Dear colleague,

Take a coherent (001) layer of a cubic binary alloy that obeys Vegard's law, with known, unequal lattice parameters of its two components and known elastic constants that do not depend on composition. On a substrate of one of the pure components, the angle between the 004 peaks of layer and substrate determines the composition of the layer. I derive this for you in six problems, and in two more I apply it to a model of silicon–germanium on Si(001).

My premises about the crystal are these. Substrate and layer are cubic when free of stress, with lattice parameters a_s and a₀ at the temperature of your measurement, and their cube axes are parallel. Axes 1 and 2 lie along [100] and [010] in the interface. Axis 3, with coordinate z, lies along the outward normal [001]. The substrate is flat and rigid. The layer is uniform in composition, unbounded sideways, and has a flat free surface. It is coherent, or pseudomorphic, which means that its in-plane lattice parameter a∥ equals a_s along both axes. Its lattice parameter along the normal is a⊥. I define the misfit as

m = (a₀ − a_s)/a_s.   (1)

A normal strain is a change of length divided by the stress-free length, and tension counts as positive. I take |m| ≪ 1 and let the layer obey Hooke's law, linear in these strains. The elastic constants are those of the layer and satisfy C₁₁ > C₁₂ > 0 and C₄₄ > 0.

Problem 1. The strain of the layer

Find the strain and the stress in the coherent layer.

Solution. In the cube axes Hooke's law reads

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃),   σ₁₂ = 2C₄₄ε₁₂,   (2)

with four more equations obtained by cyclic permutation of the indices. Coherence forces the square mesh of side a₀ to become a square mesh of side a_s. Hence ε₁₂ = 0, and ε₁₁ and ε₂₂ share the value

ε∥ = (a_s − a₀)/a₀ = −m/(1 + m).   (3)

The factor 1 + m appears because the strain is referred to a₀ and the misfit to a_s.

The remaining components follow from the balance of forces. Since the stress does not vary sideways, equilibrium without body forces requires σ₁₃, σ₂₃ and σ₃₃ to be independent of z. They vanish at the free surface, so they vanish throughout the layer. The first two conditions give ε₁₃ = ε₂₃ = 0, and the cell keeps its right angles. With ε⊥ = ε₃₃ the third condition is

0 = 2C₁₂ε∥ + C₁₁ε⊥,

so that

ε⊥ = −Kε∥,   K = 2C₁₂/C₁₁.   (4)

Putting this into (2) gives the in-plane stress σ∥ = σ₁₁ = σ₂₂:

σ∥ = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁)ε∥ = [(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁]ε∥.   (5)

Both K and the square bracket are positive under my premises. A layer with m > 0 is therefore compressed in the plane and stretched along the normal, and its cell is tetragonal.

Problem 2. The tetragonal distortion

Express the perpendicular mismatch η = (a⊥ − a_s)/a_s through m, first with the elastic constants and then with a Poisson ratio.

Solution. By the definition of strain, a⊥ = a₀(1 + ε⊥). Equations (3) and (4) give a₀ε⊥ = K(a₀ − a_s), and so

a⊥ − a_s = (a₀ − a_s) + K(a₀ − a_s).

The first term is the difference between the stress-free lattices, and the second is the elastic response to the in-plane constraint. Division by a_s yields

η = (1 + K)m = (1 + 2C₁₂/C₁₁)m.   (6)

The factor 1 + m of (3) has cancelled without any expansion in m. Because a∥ = a_s, the axial ratio of the tetragonal cell is a⊥/a∥ = 1 + η, so η is also the tetragonal distortion.

To introduce the Poisson ratio, pull a free bar of the layer material along [100], so that σ₂₂ = σ₃₃ = 0. The difference of these two conditions is (C₁₁ − C₁₂)(ε₂₂ − ε₃₃) = 0, which makes the transverse strains equal. Either condition then reads C₁₂ε₁₁ + (C₁₁ + C₁₂)ε₂₂ = 0. The Poisson ratio for loading along a cube axis is thus

ν = −ε₂₂/ε₁₁ = C₁₂/(C₁₁ + C₁₂).   (7)

It follows that 1 + ν = (C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) and 1 − ν = C₁₁/(C₁₁ + C₁₂). Their quotient is 1 + K, and (6) becomes

η = m(1 + ν)/(1 − ν).   (8)

Elastic isotropy has not been assumed, so the ν you put into (8) must be the cube-axis value (7).

Problem 3. The layer in reciprocal space

Let both crystals have the diamond structure. Find the lowest reflection 00l that is present, its position in reciprocal space, and its width for a layer of thickness t.

Solution. I add premises about the scattering. The incident beam is a monochromatic plane wave of wavelength λ. It is scattered once (the kinematic theory), without absorption and with refractive index 1. Each site of the alloy carries the same spherical average atom, of form factor f. With q the outgoing minus the incoming wave vector, each of length 2π/λ, the amplitude is the sum of f exp(iq·r) over the sites r. I assign to each crystal the maximum of its own intensity, leaving out interference between layer and substrate, and I hold f and the polarisation and geometrical factors constant across a peak.

The reciprocal lattice vectors of the tetragonal cell are

G = 2π(h/a∥, k/a∥, l/a⊥).   (9)

The strain of Problem 1 preserves the three twofold axes that pass through each atom along the cube directions. No nonzero displacement is invariant under all three, so the atoms keep their fractional coordinates. These are (0, 0, 0), (½, ½, 0), (½, 0, ½), (0, ½, ½) and the same four shifted by (¼, ¼, ¼). The sum over one cell therefore factorises:

F = f [1 + exp(iπ(h + k)) + exp(iπ(h + l)) + exp(iπ(k + l))] × [1 + exp(iπ(h + k + l)/2)].   (10)

For h = k = 0 the first bracket vanishes when l is odd, and the second vanishes when l = 2. The lowest symmetric reflection is 004, with F = 8f, and it lies at q_z = 8π/a⊥. Equation (10) also gives F = 8f for 224, which I use in Problem 6.

For q along the normal, the layer is a stack of N identical atomic planes with spacing d = a⊥/4, and I define t = Nd. The amplitude is proportional to the geometric series of the terms exp(iq_z nd), with n from 0 to N − 1. Its squared modulus is

S(q_z) = sin²(Nq_z d/2)/sin²(q_z d/2).   (11)

At q_z = 2π/d = 8π/a⊥ all N terms are in phase, and S takes its greatest value N². The nearest zeros lie 2π/(Nd) = 2π/t to either side. Thus a⊥ fixes the position of the peak and t fixes its width.

Problem 4. The peak splitting

Find the angle between the 004 peaks of layer and substrate in a symmetric scan, and expand it in η.

Solution. Let the incident beam make the angle ω with the surface and the outgoing beam the angle β, both in one plane with the normal. The scattering angle is 2θ = ω + β. The components of q along the surface, counted in the forward direction of the beam, and along the normal are

q∥ = (2π/λ)(cos β − cos ω),   q_z = (2π/λ)(sin β + sin ω).   (12)

In a symmetric scan you turn sample and detector together so that ω = β = θ. Then q∥ = 0 and q_z = (4π/λ) sin θ. Setting q_z equal to 8π/a_s for the substrate and to 8π/a⊥ for the layer gives Bragg's law for the two peaks:

sin θ_s = 2λ/a_s,   sin θ_L = 2λ/a⊥.   (13)

I require 2λ to be smaller than both lattice parameters, so that both peaks exist. My sign convention is layer minus substrate, Δω = θ_L − θ_s. On an axis marked in 2θ the separation is 2Δω. Since a⊥ = a_s(1 + η), the quotient of the two equations (13) is sin θ_L = sin θ_s/(1 + η), whence

Δω = arcsin[sin θ_s/(1 + η)] − θ_s.   (14)

For the expansion I measure angles in radians and keep terms through second order on both sides of sin(θ_s + Δω) = sin θ_s/(1 + η):

Δω cos θ_s − ½(Δω)² sin θ_s = (−η + η²) sin θ_s.

At first order this gives

Δω ≈ −η tan θ_s = −tan θ_s (a⊥ − a_s)/a_s.   (15)

Inserting (15) into the quadratic term gives the next order:

Δω = −η tan θ_s [1 − η(1 + ½ tan²θ_s)] + O(η³).   (16)

A layer with η > 0 diffracts at a smaller angle than the substrate. The relative error of (15) is, to leading order, η(1 + ½ tan²θ_s), so (15) holds when this quantity is much less than 1.

The width follows from dq_z = (4π/λ) cos θ dθ. To first order in λ/t, the zeros of (11) next to the layer peak lie at the angular distance

w = λ/(2t cos θ_L)   (17)

on either side of it. The substrate peak falls outside the central maximum of the layer when |Δω| > w.

Problem 5. The composition

The layer is an alloy A₁₋ₓBₓ on a substrate of pure A. Find x from a measured Δω, and find how errors in the inputs pass into x.

Solution. I take Vegard's law as a premise: the stress-free lattice parameter is linear in x between a_s and the value a_B of pure B. With m₁ = (a_B − a_s)/a_s, which I suppose nonzero, this reads

a₀ = a_s(1 + m₁x),   m = m₁x.   (18)

I also take K to be independent of x. The law concerns a₀, whereas the peak position gives a⊥, so the elastic response must be removed with (6) before (18) is applied. Solving (14) for η, and then (6) and (18) for x, gives

η = sin θ_s/sin(θ_s + Δω) − 1,   x = η/[(1 + K)m₁].   (19)

With the first-order relation (15) in place of (14), this becomes

x ≈ −Δω cot θ_s/[(1 + K)m₁] = −(Δω cot θ_s/m₁)(1 − ν)/(1 + ν).   (20)

If you compute θ_s from (13), the measured angles enter through their difference Δω, and a common zero error of your angle scale cancels.

For the errors, differentiate the first equation of (19) at fixed θ_s to get dη/d(Δω) = −(1 + η) cot θ_L. Small changes of the reading, of K and of m₁ then change the composition by

δx = −[(1 + η) cot θ_L/((1 + K)m₁)] δ(Δω) − x δK/(1 + K) − x δm₁/m₁.   (21)

A relative error in m₁ passes into x at full size, while a relative error in K is reduced by the factor K/(1 + K).

Problem 6. A test of coherence

Suppose that the layer has partly relaxed. What does (19) then return, and how can you detect the relaxation?

Solution. For this problem I replace coherence by a weaker premise: the layer is uniformly strained and untilted, with the same a∥ along both in-plane axes, but a∥ may differ from a_s. Equation (4) rests on equal in-plane strains and a free surface, so it still holds, now with ε∥ = (a∥ − a₀)/a₀. Multiplied by a₀ it reads a⊥ − a₀ = −K(a∥ − a₀), and therefore

a₀ = (a⊥ + Ka∥)/(1 + K).   (22)

For m ≠ 0 define the degree of relaxation ρ = (a∥ − a_s)/(a₀ − a_s), which is 0 for a coherent layer and 1 for a stress-free one. Then a∥ − a₀ = −(1 − ρ)(a₀ − a_s), and the perpendicular mismatch is

η = [1 + K(1 − ρ)]m₁x.   (23)

If you analyse such a layer with (19), you obtain the apparent composition

x_app = x[1 − Kρ/(1 + K)],   (24)

which lies below x when ρ > 0. The 004 position supplies one number, η, for the two unknowns x and ρ. In particular, provided (1 + K)x ≤ 1, a stress-free layer of composition (1 + K)x has its 004 peak at the same angle as a coherent layer of composition x.

A reflection with an in-plane component supplies the second number. Put a ⟨110⟩ direction of the surface in the scattering plane. By (9), the 224 point lies at

|q∥| = 2π√8/a∥,   q_z = 8π/a⊥.   (25)

The layer is coherent when its 224 point has the same q∥ as that of the substrate. Otherwise (25) gives a∥ and a⊥, (22) gives a₀, and (18) gives x.

To find the angles, write ω = θ − φ and β = θ + φ with φ > 0. Equation (12) turns into |q∥| = (4π/λ) sin θ sin φ and q_z = (4π/λ) sin θ cos φ, so that

sin θ = λ|q|/(4π),   tan φ = |q∥|/q_z.   (26)

The point can be reached in reflection when θ > φ, for then the beam enters from above the surface.

Problem 7. Silicon–germanium on Si(001): the prediction

Take a coherent Si₁₋ₓGeₓ layer with x = 0.2, made of N = 400 atomic planes, on Si(001). Predict its distortion and its 004 splitting for Cu Kα₁ radiation.

Solution. For silicon I use the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated), and as a model assumption I give the layer these same constants. Three further parameters are assumed round values: a_s = 0.543 nm for the substrate, m₁ = 0.042 for the misfit of pure germanium, and λ = 0.154 nm to stand for the Cu Kα₁ line. The numbers below are therefore those of this model.

Equations (4) and (7) give K = 0.7720 and ν = 0.2785, so that

1 + K = (1 + ν)/(1 − ν) = 1.772.

By (18) the misfit is m = 0.840 %, and the stress-free lattice parameter is a₀ = 0.54756 nm. From (3), (4) and (5) the strains and the stress are

ε∥ = −0.833 %,   ε⊥ = 0.643 %,   σ∥ = −1.50 GPa.

The tetragonal distortion (6) is η = 1.489 %, which makes a⊥ = 0.55108 nm and the thickness t = Na⊥/4 = 55.1 nm.

Bragg's law (13) puts the substrate peak at θ_s = 34.557° and the layer peak at θ_L = 33.980°. With tan θ_s = 0.6887, the three expressions for the splitting give

from the first-order formula (15): Δω = -0.5874°,
from the second-order formula (16): Δω = -0.5766°,
from the unexpanded formula (14): Δω = -0.5768°.

The first-order formula overstates the size of the splitting by 1.8 %, and the second-order term removes more than nine tenths of that error. On a 2θ axis you would find the layer peak 1.154° below the substrate peak.

By (17) the zeros next to the layer peak lie w = 0.0965° from it. The splitting is 6.0 times this distance, so the substrate peak is outside the central maximum of the layer.

Problem 8. Silicon–germanium on Si(001): reading a scan

As a made-up reading, let your scan show the layer peak 0.577° below the substrate peak, with an uncertainty of 0.002°. Using the model of Problem 7, find the germanium fraction, its sensitivity to the inputs, and the 224 position that would confirm coherence.

Solution. The sign convention makes Δω = −0.577°. Equation (19) gives η = 1.489 %. Division by 1 + K leaves the misfit m = 0.840 %, and division by m₁ gives x = 0.2001.

The three terms of (21) have the following sizes. The uncertainty of the reading contributes 0.0007 to x. An assumed uncertainty of 5 % in K, which I allow for having given the alloy the elastic constants of silicon, contributes 0.0044. An assumed uncertainty of 2 % in m₁ contributes 0.0040. With these choices each of the two model parameters matters more than the reading.

The first-order formula (20) returns x = 0.1965. This is too low by 0.0036, which exceeds the contribution of the reading, so (20) is not accurate enough for the precision of your reading.

The plot below shows Δω against x at fixed K = 0.7720, m₁ = 0.042 and θ_s = 34.557°, for a coherent layer from (14) and (15), and for a stress-free layer from (14) and (23) with ρ = 1. The first-order line overstates the size of the coherent splitting more and more as x grows, but the state of strain matters far more. Your reading meets the unexpanded coherent curve at x = 0.200 and the stress-free curve at x = 0.355, so the 004 splitting gives the composition only when you know the degree of relaxation.

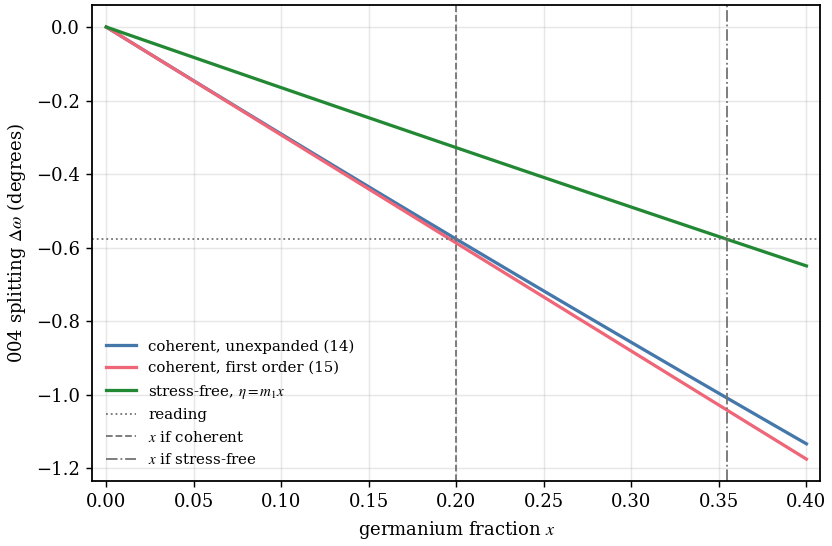

If you applied Vegard's law directly to a⊥, you would obtain η/m₁ = 0.355, too high by the factor 1 + K for a coherent layer. By (23) this is the composition of the stress-free layer that has the same 004 position. Equations (25) and (26) separate the two cases through their 224 points, which share q_z = 45.61 nm⁻¹:

coherent layer: |q∥| = 32.73 nm⁻¹, ω = 7.80°, β = 79.13°;
stress-free layer: |q∥| = 32.25 nm⁻¹, ω = 7.93°, β = 78.46°.

Both incidence angles are positive, so both points can be reached in reflection. If you find the 224 peak at the first position, the layer shares the in-plane lattice parameter of the substrate, and within the model your 004 splitting belongs to a tetragonal cell with a⊥/a∥ = 1.0149 and a germanium fraction x = 0.200.

With best wishes,
your colleague in theory